\section*{How thick must a nucleated film be to meet a pinhole limit?}

A film that grows from separate nuclei leaves bare substrate between them, and the bare area shrinks as the islands grow. The problems below find the smallest mean thickness at which the bare area has fallen to a specified fraction, and then apply the result to a cobalt seed layer.

\subsection*{Model and conventions}

The premises are these.
\begin{itemize}
\item The substrate is flat and large. Nuclei sit at independent, uniformly random positions with mean number $N$ per unit area.
\item All nuclei start together from zero size, and no further nuclei form.
\item At every moment the film is the union of hemispheres of one common radius $R$, centred on the nuclei, with their flat faces on the substrate. A volume shared by several hemispheres is counted once.
\end{itemize}
The pinhole fraction $\varepsilon$, with $0<\varepsilon<1$, is the expected fraction of substrate area that is uncovered. It is an area fraction, not a number of holes. The mean thickness $h$ is the expected film volume per unit substrate area. Three abbreviations are used:
\begin{equation}
L=\ln\frac{1}{\varepsilon},\qquad
\ell=\frac{1}{\sqrt{\pi N}},\qquad
D(x)=e^{-x^2}\int_0^x e^{t^2}\,dt .
\label{eq:defs}
\end{equation}
The function $D$ is Dawson's integral, and $\ell$ is the radius of a disc that contains one nucleus on average.

\subsection*{Problem 1: Radius at a given pinhole fraction}

Find the probability that a region of area $A$ contains no nucleus. Use it to obtain the hemisphere radius at which the uncovered fraction equals $\varepsilon$.

\textbf{Solution.} Put $M$ nuclei on a substrate of area $M/N$. One nucleus misses the region with probability $1-NA/M$. The positions are independent, so all $M$ nuclei miss it with probability $(1-NA/M)^M$. For a large substrate at fixed $N$,
\begin{equation}
P_0(A)=\lim_{M\to\infty}\left(1-\frac{NA}{M}\right)^M=e^{-NA}.
\label{eq:empty}
\end{equation}

A substrate point is bare when no nucleus lies within the distance $R$ of it, which means that a disc of area $\pi R^2$ around the point is empty. The expected bare fraction equals the probability that a given point is bare. Therefore
\begin{equation}
\varepsilon=e^{-\pi N R^2},
\qquad
R=\sqrt{\frac{L}{\pi N}}=\ell\sqrt{L}.
\label{eq:radius}
\end{equation}

\subsection*{Problem 2: Covered fraction at height $z$}

Find the fraction $\phi(z)$ of a horizontal plane at height $z$ that lies inside the film, for $0\le z\le R$.

\textbf{Solution.} The plane cuts each hemisphere in a disc of radius $\sqrt{R^2-z^2}$. A point of the plane lies outside the film when no nucleus has a horizontal distance smaller than this radius. Equation \eqref{eq:empty} with $A=\pi(R^2-z^2)$ gives
\begin{equation}
\phi(z)=1-e^{-\pi N(R^2-z^2)} .
\label{eq:profile}
\end{equation}
At $z=0$ this is $1-\varepsilon$, the covered fraction of the substrate. At $z=R$ it is zero, because no hemisphere extends above its own radius.

\subsection*{Problem 3: Mean thickness at radius $R$}

Integrate the profile to find $h$ as a function of $R$.

\textbf{Solution.} The film volume per unit area is the integral of the covered fraction over height:
\begin{align}
h&=\int_0^R\phi(z)\,dz
=R-e^{-\pi N R^2}\int_0^R e^{\pi N z^2}\,dz .
\label{eq:hint}
\end{align}
Substitute $z=\ell t$. Since $\pi N\ell^2=1$, the exponent becomes $t^2$, the upper limit becomes $R/\ell$, and $dz=\ell\,dt$. The result is
\begin{equation}
h=\ell\left[u-D(u)\right],\qquad u=\frac{R}{\ell}.
\label{eq:hu}
\end{equation}
The hemisphere tops stand at height $R=\ell u$. The mean thickness is lower than the tops by $\ell D(u)$, which accounts for the valleys and the bare areas together.

\subsection*{Problem 4: The same volume from the nearest nucleus}

Confirm equation \eqref{eq:hu} by averaging the local film height over the distance from a substrate point to its nearest nucleus.

\textbf{Solution.} The nearest nucleus is farther away than $r$ with probability $e^{-\pi N r^2}$, by equation \eqref{eq:empty}. The probability density of its distance is minus the derivative of this expression, $2\pi N r\,e^{-\pi N r^2}$. A hemisphere at distance $r\le R$ reaches the height $\sqrt{R^2-r^2}$ above the point. This height decreases with $r$, so the nearest nucleus sets the local film height, and
\begin{equation}
h=\int_0^R\sqrt{R^2-r^2}\;2\pi N r\,e^{-\pi N r^2}\,dr .
\label{eq:nearest}
\end{equation}
Points with $r>R$ are bare and contribute nothing. With $z=\sqrt{R^2-r^2}$, and hence $r\,dr=-z\,dz$, the integral becomes
\begin{equation}
h=e^{-\pi N R^2}\int_0^R z\left(2\pi N z\,e^{\pi N z^2}\right)dz .
\end{equation}
The bracket is the derivative of $e^{\pi N z^2}$. Integration by parts gives
\begin{equation}
h=e^{-\pi N R^2}\left[R\,e^{\pi N R^2}-\int_0^R e^{\pi N z^2}\,dz\right],
\end{equation}
which is equation \eqref{eq:hint}. The two routes agree.

\subsection*{Problem 5: Minimum mean thickness}

Eliminate the radius, and show that the resulting thickness is the minimum for the requirement that the uncovered fraction be at most $\varepsilon$. Check the limit of isolated nuclei.

\textbf{Solution.} Equation \eqref{eq:radius} gives $u=R/\ell=\sqrt{L}$. Inserting this in equation \eqref{eq:hu} yields
\begin{equation}
\boxed{\,h_{\min}(\varepsilon)=\frac{\sqrt{L}-D(\sqrt{L})}{\sqrt{\pi N}},\qquad L=\ln\frac{1}{\varepsilon}\,}
\label{eq:result}
\end{equation}

To prove the minimum property, differentiate the definition of $D$. The product rule gives $D'(u)=1-2u\,D(u)$, so
\begin{equation}
\frac{dh}{du}=\ell\left[1-D'(u)\right]=2\ell u\,D(u)>0
\qquad (u>0).
\label{eq:monotone}
\end{equation}
The thickness rises strictly as the hemispheres grow, while the bare fraction $e^{-u^2}$ falls strictly. A film with a smaller mean thickness than $h_{\min}$ therefore has a larger bare fraction than $\varepsilon$, and a thicker film has a smaller one.

For isolated nuclei, $u$ is small. Expanding both factors of $D$ gives
\begin{equation}
D(u)=\left(1-u^2+\dots\right)\left(u+\frac{u^3}{3}+\dots\right)
=u-\frac{2u^3}{3}+\dots,
\end{equation}
and to leading order
\begin{equation}
h=\frac{2}{3}\,\ell u^3=N\,\frac{2\pi R^3}{3}.
\end{equation}
This is the number of nuclei per unit area times the volume of one hemisphere, as required when overlap is absent.

\subsection*{Problem 6: A hand estimate and the cost of a tighter limit}

(a) Bound $D(\sqrt{L})$ by elementary functions. (b) Find how $h_{\min}$ responds to changes in $L$ and in $N$.

\textbf{Solution.} (a) For $0<t<u$, the factorisation $u^2-t^2=(u-t)(u+t)$ implies
\begin{equation}
u(u-t)<u^2-t^2<2u(u-t).
\end{equation}
Since $D(u)=\int_0^u e^{-(u^2-t^2)}\,dt$, replacing the exponent by each bound and integrating gives
\begin{equation}
\frac{1-e^{-2u^2}}{2u}<D(u)<\frac{1-e^{-u^2}}{u}.
\end{equation}
At $u=\sqrt{L}$ the exponentials are $\varepsilon^2$ and $\varepsilon$. Hence
\begin{equation}
\ell\left[\sqrt{L}-\frac{1-\varepsilon}{\sqrt{L}}\right]
<h_{\min}<
\ell\left[\sqrt{L}-\frac{1-\varepsilon^2}{2\sqrt{L}}\right].
\label{eq:bracket}
\end{equation}

(b) At fixed $N$, the chain rule with $u=\sqrt{L}$ and equation \eqref{eq:monotone} gives
\begin{equation}
\frac{dh_{\min}}{dL}
=2\ell\sqrt{L}\,D(\sqrt{L})\,\frac{1}{2\sqrt{L}}
=\ell\,D(\sqrt{L}).
\label{eq:cost}
\end{equation}
Tightening the limit from $\varepsilon_a$ to a smaller $\varepsilon_b$ therefore costs the additional thickness
\begin{equation}
\Delta h=\ell\int_{L_a}^{L_b}D(\sqrt{y})\,dy,
\qquad L_{a,b}=\ln\frac{1}{\varepsilon_{a,b}}.
\label{eq:step}
\end{equation}
At fixed $\varepsilon$, equation \eqref{eq:result} gives $h_{\min}\propto N^{-1/2}$. Four times as many nuclei halve the required thickness.

\subsection*{Problem 7: Cobalt seed layer}

A cobalt seed layer starts from 10¹¹ nuclei per cm$^2$ and follows the model above.

(a) Find the minimum mean thickness for pinhole fractions of 1\,\%, 0.1\,\% and 0.01\,\%.

(b) Find the pinhole fraction if deposition stops at a mean thickness of 20 nm.

(c) Find the nucleus density that would meet the 0.01\,\% limit at that same thickness.

\textbf{Solution.} (a) The nucleus density sets the length $\ell=1/\sqrt{\pi N}$, which is 17.8 nm. Equations \eqref{eq:radius} and \eqref{eq:result} then give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varepsilon$ (\%) & $\sqrt{L}$ & $D(\sqrt{L})$ & $R$ (nm) & $h_{\min}$ (nm)\\
\hline
1 & 2.15 & 0.274 & 38.3 & 33.4\\
0.1 & 2.63 & 0.209 & 46.9 & 43.2\\
0.01 & 3.03 & 0.176 & 54.1 & 51.0\\
\hline
\end{tabular}
\end{center}

For the tightest limit, the hand estimate \eqref{eq:bracket} places the thickness between 48.3 nm and 51.2 nm, and the tabulated value lies inside this interval. The first tenfold reduction of the pinhole fraction costs 9.75 nm of additional film, and the second costs 7.85 nm. Equation \eqref{eq:step} gives the same increments.

(b) The thickness is now known and the radius is not. Equation \eqref{eq:hu} becomes
\begin{equation}
u-D(u)=h\sqrt{\pi N}.
\label{eq:inverse}
\end{equation}
The left side starts at zero and rises strictly, by equation \eqref{eq:monotone}. It grows without bound because $D(u)<1/u$. There is thus one positive solution. For the given film the right side is 1.12, and the solution is $u=$ 1.54. The pinhole fraction $e^{-u^2}$ is 9.38\,\%. A mean thickness of 20 nm therefore fails all three limits in part (a).

(c) Solving equation \eqref{eq:result} for the density gives
\begin{equation}
N=\frac{\left[\sqrt{L}-D(\sqrt{L})\right]^2}{\pi h^2}.
\label{eq:density}
\end{equation}
With the 0.01\,\% limit and $h$ equal to 20 nm, the required density is 6.50 × 10¹¹ nuclei per cm$^2$. This is 6.50 times the given density. Within the model, the seed layer can meet the 0.01\,\% limit in two ways: by growing to 51.0 nm at the given density, or by starting from the higher density and stopping at 20 nm.

At every pinhole fraction shown, a film with 6.50 × 10¹¹ nuclei per cm$^2$ needs less mean thickness than one with 10¹¹ nuclei per cm$^2$. The figure plots $h_{\min}$ against $\varepsilon$ with the nucleus density held fixed at each of these two values. The horizontal line at 20 nm meets the curve for the given density at 9.38\,\% and the curve for the higher density at 0.01\,\%.

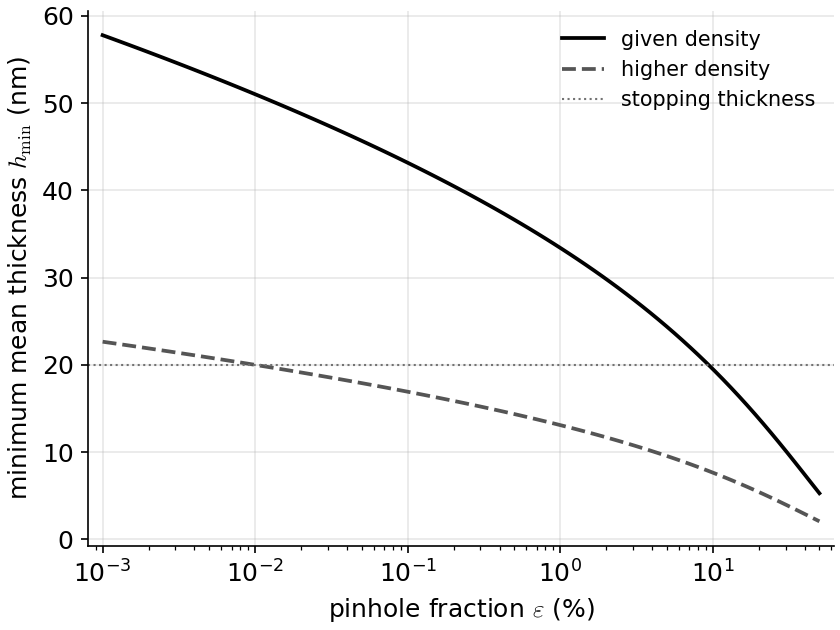

